Appendix A. The third-order energy in non-degenerate Rayleigh–Schrödinger perturbation theory

A.1 Premises and statement

Let H(λ) = H_0 + λV act on a Hilbert space of finite dimension N. The operators H_0 and V are Hermitian and independent of λ, and V is not a multiple of the identity. A number added to an operator stands for that multiple of the identity. The eigenvectors of H_0 are taken orthonormal, with H_0|k⟩ = E_k|k⟩ for k = 0, 1, …, N − 1, and V_km = ⟨k|V|m⟩.

The level E_0 is non-degenerate. It need not be the lowest, and the other levels may be degenerate among themselves. For k ≠ 0 the energy denominators and the gap are

  d_k = E_0 − E_k,  γ = min |d_k| > 0.  (A1)

A prime on a sum excludes the index value 0. The eigenvalue of H(λ) that tends to E_0 as λ → 0 is called E(λ), and its coefficients are defined without factorials:

  E(λ) = E_0 + λE⁽¹⁾ + λ²E⁽²⁾ + λ³E⁽³⁾ + …  (A2)

The result to be derived is

  E⁽³⁾ = Σ′_k Σ′_m V_0k V_km V_m0/(d_k d_m) − V_00 Σ′_k |V_k0|²/d_k².  (A3)

To write it compactly, define

  |ψ⁽¹⁾⟩ = Σ′_k |k⟩ V_k0/d_k,  W = V − V_00,
  ν = ⟨ψ⁽¹⁾|ψ⁽¹⁾⟩ = Σ′_k |V_k0|²/d_k².  (A4)

Since V_0k is the complex conjugate of V_k0, the double sum in (A3) is ⟨ψ⁽¹⁾|V|ψ⁽¹⁾⟩, and the second term is −V_00 ν. Equation (A3) is therefore equivalent to

  E⁽³⁾ = ⟨ψ⁽¹⁾|W|ψ⁽¹⁾⟩,  (A5)

which is real because W is Hermitian.

Replacing V by V + c, with c a real constant, leaves the off-diagonal elements of V unchanged, and with them ψ⁽¹⁾ and ν. It also leaves W unchanged, so (A5) is invariant. In (A3) the double sum gains cν through its terms with k = m, and the second term loses cν.

A.2 First derivation: recursion for the eigenvector

Assume that the eigenvalue and an eigenvector ψ(λ), with ψ(0) = |0⟩, can be expanded through third order in λ, with remainders that vanish faster than λ³. The overlap ⟨0|ψ(λ)⟩ tends to 1, so for small λ the eigenvector can be divided by it. This gives the intermediate normalisation

  |ψ(λ)⟩ = |0⟩ + λ|ψ⁽¹⁾⟩ + λ²|ψ⁽²⁾⟩ + λ³|ψ⁽³⁾⟩ + …,
  ⟨0|ψ⁽ⁿ⁾⟩ = 0 for n ≥ 1.  (A6)

Here ψ⁽¹⁾ is an unknown, which will turn out to be the vector in (A4). Insert (A2) and (A6) into (H_0 + λV)ψ = Eψ and equate the coefficients of λ, λ² and λ³:

  (E_0 − H_0)|ψ⁽¹⁾⟩ = (V − E⁽¹⁾)|0⟩,  (A7)
  (E_0 − H_0)|ψ⁽²⁾⟩ = (V − E⁽¹⁾)|ψ⁽¹⁾⟩ − E⁽²⁾|0⟩,  (A8)
  (E_0 − H_0)|ψ⁽³⁾⟩ = (V − E⁽¹⁾)|ψ⁽²⁾⟩ − E⁽²⁾|ψ⁽¹⁾⟩ − E⁽³⁾|0⟩.  (A9)

Because ⟨0|(E_0 − H_0) = 0, each left side is orthogonal to |0⟩. Projecting the three equations on ⟨0| and using (A6) gives

  E⁽¹⁾ = V_00,  E⁽²⁾ = ⟨0|V|ψ⁽¹⁾⟩,  E⁽³⁾ = ⟨0|V|ψ⁽²⁾⟩.  (A10)

The operator V − E⁽¹⁾ in the recursion is thus W. The components orthogonal to |0⟩ are found with the reduced resolvent

  S = Σ′_k |k⟩⟨k|/d_k,  (A11)

which exists by (A1), is Hermitian, and satisfies

  S(E_0 − H_0) = 1 − |0⟩⟨0|,  S|0⟩ = 0.

Applied to the left side of (A7) or (A8), S returns the correction vector itself, since that vector is orthogonal to |0⟩. On the right side it removes the multiples of |0⟩. Hence

  |ψ⁽¹⁾⟩ = SV|0⟩,  |ψ⁽²⁾⟩ = SW|ψ⁽¹⁾⟩.  (A12)

The first of these is the vector in (A4), and it gives E⁽²⁾ = Σ′_k |V_k0|²/d_k. The second has, for k ≠ 0, the components

  ⟨k|ψ⁽²⁾⟩ = Σ′_m V_km V_m0/(d_k d_m) − V_00 V_k0/d_k².

Multiplying by V_0k and summing over k, as (A10) requires, yields (A3). The compact form follows directly as well: the adjoint of the first equation in (A12) is ⟨0|VS = ⟨ψ⁽¹⁾|, so that

  E⁽³⁾ = ⟨0|VSW|ψ⁽¹⁾⟩ = ⟨ψ⁽¹⁾|W|ψ⁽¹⁾⟩.

The first-order vector thus determines the energy through third order. It also turns these coefficients into a bound. For real λ take the trial vector |Φ⟩ = |0⟩ + λ|ψ⁽¹⁾⟩, whose squared norm is 1 + λ²ν, and write

  H(λ) − E_0 − λV_00 = (H_0 − E_0) + λW.

By (A7) and (A10), the expectation value of H_0 − E_0 in Φ is −λ²E⁽²⁾. That of λW is 2λ²E⁽²⁾ + λ³E⁽³⁾, because ⟨0|W|0⟩ = 0 and ⟨0|W|ψ⁽¹⁾⟩ = E⁽²⁾. Adding the two gives

  ⟨Φ|H(λ)|Φ⟩/⟨Φ|Φ⟩ = E_0 + λE⁽¹⁾ + (λ²E⁽²⁾ + λ³E⁽³⁾)/(1 + λ²ν).  (A13)

By the Rayleigh–Ritz principle, (A13) is an upper bound on the lowest eigenvalue of H(λ). It agrees with (A2) through λ³.

A.3 Second derivation: contour integral of the resolvent trace

This derivation uses no perturbed eigenvector and does not presuppose the expansion (A2). Let λ and z be complex, and define

  G(z) = (z − H(λ))⁻¹,  G_0(z) = (z − H_0)⁻¹ = Σ_k |k⟩⟨k|/(z − E_k).

Let Γ be the circle of radius γ/2 about E_0, traversed counterclockwise. Each point of Γ lies at distance γ/2 from E_0 and at least γ/2 from the other levels. In the operator norm, therefore, ‖G_0‖ = 2/γ on Γ. The factorisation z − H(λ) = (1 − λVG_0)(z − H_0) gives the geometric series

  G = Σ_n λⁿ G_0(VG_0)ⁿ,  n = 0, 1, 2, …,  (A14)

which converges uniformly on Γ for each λ in the disc

  |λ| ‖V‖ < γ/2.  (A15)

For such λ no eigenvalue of H(λ) lies on Γ.

Bringing H(λ) to triangular form shows that tr G = Σ_j 1/(z − η_j), where the η_j are its eigenvalues, repeated according to their algebraic multiplicity. By the residue theorem, (1/2πi)∮ tr G dz counts the eigenvalues inside Γ. This integer depends continuously on λ in the disc (A15) and equals 1 at λ = 0, so it equals 1 throughout the disc. The circle thus encloses one simple eigenvalue, E(λ), and a second use of the residue theorem extracts it:

  E(λ) − E_0 = (1/2πi) ∮ (z − E_0) tr G dz.  (A16)

Uniform convergence allows (A14) to be integrated term by term. The term n = 0 has no pole inside Γ and contributes nothing. The others show that E(λ) is a convergent power series in the disc, with coefficients

  E⁽ⁿ⁾ = (1/2πi) ∮ (z − E_0) tr[G_0(VG_0)ⁿ] dz.  (A17)

Since dG_0/dz = −G_0², the product rule and the cyclic invariance of the trace give

  (d/dz) tr[(VG_0)ⁿ] = −n tr[G_0(VG_0)ⁿ].

Integrate (A17) by parts. The contour is closed and the integrand is single-valued, so there is no boundary term, and for n ≥ 1

  E⁽ⁿ⁾ = (1/n) Res tr[(VG_0)ⁿ],  (A18)

with the residue taken at z = E_0.

Put ζ = z − E_0, so that z − E_k = ζ + d_k, with d_0 = 0. For n = 3 the trace is

  tr[(VG_0)³] = Σ_j Σ_k Σ_m V_jk V_km V_mj/[(ζ + d_j)(ζ + d_k)(ζ + d_m)].

Sort the terms by how many of the three indices are 0.

(a) No index is 0. These terms are regular at ζ = 0 and have no residue.

(b) One index is 0. It can occupy three positions, which contribute equally after cyclic relabelling. The terms add up to

  (3/ζ) Σ′_k Σ′_m V_0k V_km V_m0/[(ζ + d_k)(ζ + d_m)].

The pole is simple, and the residue is 3 Σ′_k Σ′_m V_0k V_km V_m0/(d_k d_m).

(c) Two indices are 0. The remaining index can occupy three positions, and the terms add up to

  (3V_00/ζ²) Σ′_k |V_k0|²/(ζ + d_k).

With 1/(ζ + d_k) = 1/d_k − ζ/d_k² + …, the coefficient of 1/ζ is −3V_00 Σ′_k |V_k0|²/d_k².

(d) All three indices are 0. The term V_00³/ζ³ has zero residue.

Adding the residues and dividing by 3 gives (A3), and hence (A5). The subtracted term, which came from −E⁽¹⁾ψ⁽¹⁾ in the recursion, comes here from the double pole.

The invariance under a constant shift now extends to higher orders. Replacing V by V + c moves each eigenvalue of H(λ) by λc. A power series has unique coefficients, so E⁽¹⁾ gains c and each E⁽ⁿ⁾ with n ≥ 2 is unchanged.

This freedom can be used to enlarge the disc (A15). Let v be half the difference between the largest and smallest eigenvalues of V. The choice of c that centres the spectrum of V + c on zero gives ‖V + c‖ = v, so the series converges for

  |λ| < ρ = γ/(2v).  (A19)

In this disc E(λ) + λc lies inside Γ, so the analytic function E(λ) + λc − E_0 has modulus below γ/2. Cauchy's inequality then gives |E⁽ⁿ⁾| ≤ γ/(2ρⁿ) for n ≥ 2. Summing these bounds from n = 4 onwards, with t = |λ|/ρ < 1, gives

  |E(λ) − E_0 − λE⁽¹⁾ − λ²E⁽²⁾ − λ³E⁽³⁾| ≤ (γ/2) t⁴/(1 − t).  (A20)

A.4 Minimal-basis H₂ in Møller–Plesset partitioning

Use atomic units, with energies in hartree and lengths in bohr. Two protons A and B are fixed a distance R apart. The non-relativistic electronic Hamiltonian is H = h(1) + h(2) + 1/r_12, where h contains the kinetic energy and the attraction to both nuclei. The nuclear repulsion 1/R is left out of H.

Each nucleus carries one real normalised s function, χ_A or χ_B, of the same shape, and their overlap is s. The orthonormal orbitals, even and odd under inversion through the midpoint, are

  φ_g = (χ_A + χ_B)/√[2(1 + s)],  φ_u = (χ_A − χ_B)/√[2(1 − s)].

Write (ij|kl) for the Coulomb interaction of the charge distributions φ_iφ_j and φ_kφ_l, and set

  J_gg = (gg|gg),  J_uu = (uu|uu),  J_gu = (gg|uu),  K = (gu|gu).

The Fock operator f of the determinant with φ_g doubly occupied commutes with inversion. It is therefore diagonal in these two orbitals, and the determinant is self-consistent. The orbital energies are

  ε_g = h_gg + J_gg,  ε_u = h_uu + 2J_gu − K.

The Møller–Plesset partition is H_0 = f(1) + f(2) and V = H − H_0, with all operators restricted to the basis. The molecular Hamiltonian is recovered at λ = 1.

Of the six two-electron determinants, the four with one electron in each orbital are odd under inversion. Both H_0 and V conserve parity, so the problem can be confined to the two even determinants: |0⟩, with φ_g doubly occupied, and |1⟩, with φ_u doubly occupied. Their unperturbed energies are E_0 = 2ε_g and E_1 = 2ε_u. The Slater–Condon rules give

  H_00 = 2h_gg + J_gg,  H_11 = 2h_uu + J_uu,  H_01 = K.

Subtracting H_0 leaves

  V_00 = −J_gg,  V_11 = J_uu − 2(2J_gu − K),  V_01 = K.

Thus E_0 + E⁽¹⁾ = H_00 is the Hartree–Fock electronic energy. Define

  D = 2(ε_u − ε_g),  w = V_11 − V_00 = J_gg + J_uu − 2(2J_gu − K),  (A21)

and take D > 0 and K ≠ 0. Then d_1 = −D, γ = D and W_11 = w.

The first route gives |ψ⁽¹⁾⟩ = −(K/D)|1⟩ and ν = K²/D², so that

  E⁽²⁾ = −K²/D,
  E⁽³⁾ = K²w/D² = K²[J_gg + J_uu − 2(2J_gu − K)]/[4(ε_u − ε_g)²].  (A22)

In the second route, shift invariance allows V to be replaced by W, for which

  tr[(WG_0)³] = 3K²w/[ζ(ζ − D)²] + w³/(ζ − D)³.

One third of the residue at ζ = 0 is again K²w/D².

The secular equation of this two-state problem is quadratic, and its lower root is

  E(λ) = E_0 + λV_00 + ½(D + λw) − ½√[(D + λw)² + 4λ²K²].  (A23)

For small λ the last two terms combine to −λ²K²/(D + λw) + O(λ⁴). Expanding the denominator reproduces both coefficients in (A22). The square root has branch points at λ = −D/(w ± 2iK), so the radius of convergence is D/√(w² + 4K²). The eigenvalues of V differ by 2v = √(w² + 4K²), and the radius therefore equals the ρ of (A19). The guaranteed disc is in this case the whole disc of convergence.

For a numerical model, take each basis function to be a single Gaussian, (2a/π)^(3/4) exp(−ar²), with r measured from its nucleus. Then s = exp(−aR²/2). The products χ_A² and χ_B² are unit Gaussian charge clouds of exponent 2a, and χ_Aχ_B is s times such a cloud centred at the midpoint. By Gauss's law, a unit cloud of exponent p produces at distance r the potential

  U(p, r) = erf(r√p)/r,  U(p, 0) = 2√(p/π).

Adding the kinetic integrals to the nuclear attractions gives

  h_AA = 3a/2 − U(2a, 0) − U(2a, R),
  h_AB = s[(a/2)(3 − aR²) − 2U(2a, R/2)],
  h_gg = (h_AA + h_AB)/(1 + s),  h_uu = (h_AA − h_AB)/(1 − s).

Two clouds of exponent 2a at separation r repel with energy U(a, r), because their convolution has exponent a. With b_0 = U(a, 0), b_1 = U(a, R/2) and b_2 = U(a, R), expansion of the orbital products gives

  J_gg = (b_0 + b_2 + 4sb_1 + 2s²b_0)/[2(1 + s)²],
  J_uu = (b_0 + b_2 − 4sb_1 + 2s²b_0)/[2(1 − s)²],
  J_gu = (b_0 + b_2 − 2s²b_0)/[2(1 − s²)],
  K = (b_0 − b_2)/[2(1 − s²)].

At R = 1.4 bohr and with an assumed exponent a = 0.4 bohr⁻², the model has s = 0.6757 and, in hartree,

  ε_g = -0.5123,  ε_u = 0.5099,
  J_gg = 0.6658,  J_uu = 0.5673,  J_gu = 0.5759,
  K = 0.1378,  D = 2.0445,  w = -0.7949.

Equation (A22) gives E⁽²⁾ = -0.00928 hartree and E⁽³⁾ = -0.00361 hartree. The two have the same sign because w is negative. The model's correlation energy, defined as E(1) − H_00, is -0.01501 hartree by (A23). Second order recovers 61.9% of it, and second and third order together recover 85.9%. The variational formula (A13) bounds the correlation energy from above by -0.01283 hartree.

The expansion of the root (A23) that reproduces (A22) can be seen by plotting [E(λ) − E_0 − λE⁽¹⁾]/λ² against λ, here for R = 1.4 bohr and a = 0.4 bohr⁻². Second order gives the intercept E⁽²⁾, and third order gives the tangent at λ = 0, whose slope is E⁽³⁾. At λ = 1 the exact curve equals the correlation energy, and its distance below the tangent is the contribution of the fourth and higher orders.

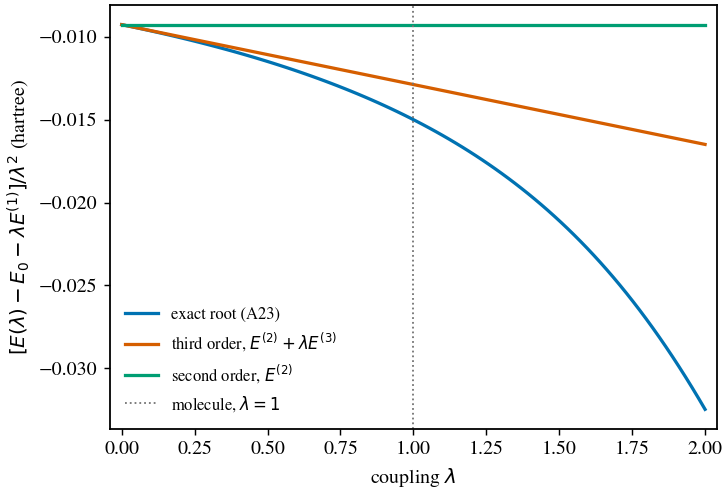

The two terms of (A3) are -0.00663 and 0.00302 hartree. If the nuclear repulsion is included in V as the constant c = 1/R, they become -0.00339 and -0.00022 hartree, with the same sum.

A.5 What each route assumes

Both routes start from a fixed division of the Hamiltonian into H_0 and λV, and E⁽³⁾ belongs to that division. Moving a constant between the two parts changes neither the d_k nor W, and so leaves E⁽³⁾ unchanged. Moving another operator can change it. In the H₂ model, transferring w|1⟩⟨1| from V to H_0 preserves H(1) but replaces D by D + w and W_11 by zero. The second-order energy becomes −K²/(D + w), and the third-order energy vanishes.

Both routes also require E_0 to be non-degenerate, and they use this differently. In the first, it makes E_0 − H_0 invertible on the space orthogonal to |0⟩, so that S exists and (A7) and (A8) have unique solutions under (A6). In the second, it makes the number of enclosed eigenvalues equal to 1, so that (A16) is the shift of one level and not a sum of shifts. Neither route requires E_0 to be the lowest level. The bound (A13), however, refers to the lowest eigenvalue whichever level is expanded.

The first route assumes that the eigenvalue and eigenvector have expansions through third order, and it determines their coefficients without estimating the remainder. It uses the Hermiticity of H_0 in the projection on ⟨0|, and that of both operators in identifying ⟨0|VS with ⟨ψ⁽¹⁾|. It takes no trace. Its steps therefore carry over to infinite dimension if H_0 is self-adjoint with a complete orthonormal eigenbasis, the |d_k| have a positive lower bound, V is bounded, and H_0 may be applied to the assumed expansion term by term.

The first route also fixes a normalisation, on which the compact form depends. Multiplying the eigenvector by 1 + βλ, with β a complex constant, leaves E(λ) unchanged but adds β|0⟩ to ψ⁽¹⁾. The right side of (A5) then changes by (β + β*)E⁽²⁾. When E⁽²⁾ ≠ 0, equation (A5) thus holds if and only if Re⟨0|ψ⁽¹⁾⟩ = 0, a condition that (A6) ensures.

The second route needs no normalisation and no assumed expansion. It uses finite dimension to define the traces and to count eigenvalues, the Hermiticity of H_0 to obtain ‖G_0‖ = 2/γ, and that of V to write V_0k V_k0 = |V_k0|² and ‖V + c‖ = v. From these premises it proves convergence in the disc (A19) and the remainder bound (A20).

It also supplies the premise of the first route. For real λ satisfying (A15), the spectral theorem makes P(λ) = (1/2πi)∮ G dz the projector on the perturbed eigenvector. By (A14), P(λ) is a convergent power series with P(0) = |0⟩⟨0|. The vector P(λ)|0⟩/⟨0|P(λ)|0⟩ is therefore a power series near λ = 0, and it is the eigenvector (A6).

Using the series at λ = 1 is a further step, for which ρ > 1 is sufficient. The Gaussian H₂ model has ρ = 2.43, so its Møller–Plesset series converges to the lower root (A23). The remainder after third order has magnitude 0.00212 hartree, within the bound of 0.0498 hartree given by (A20).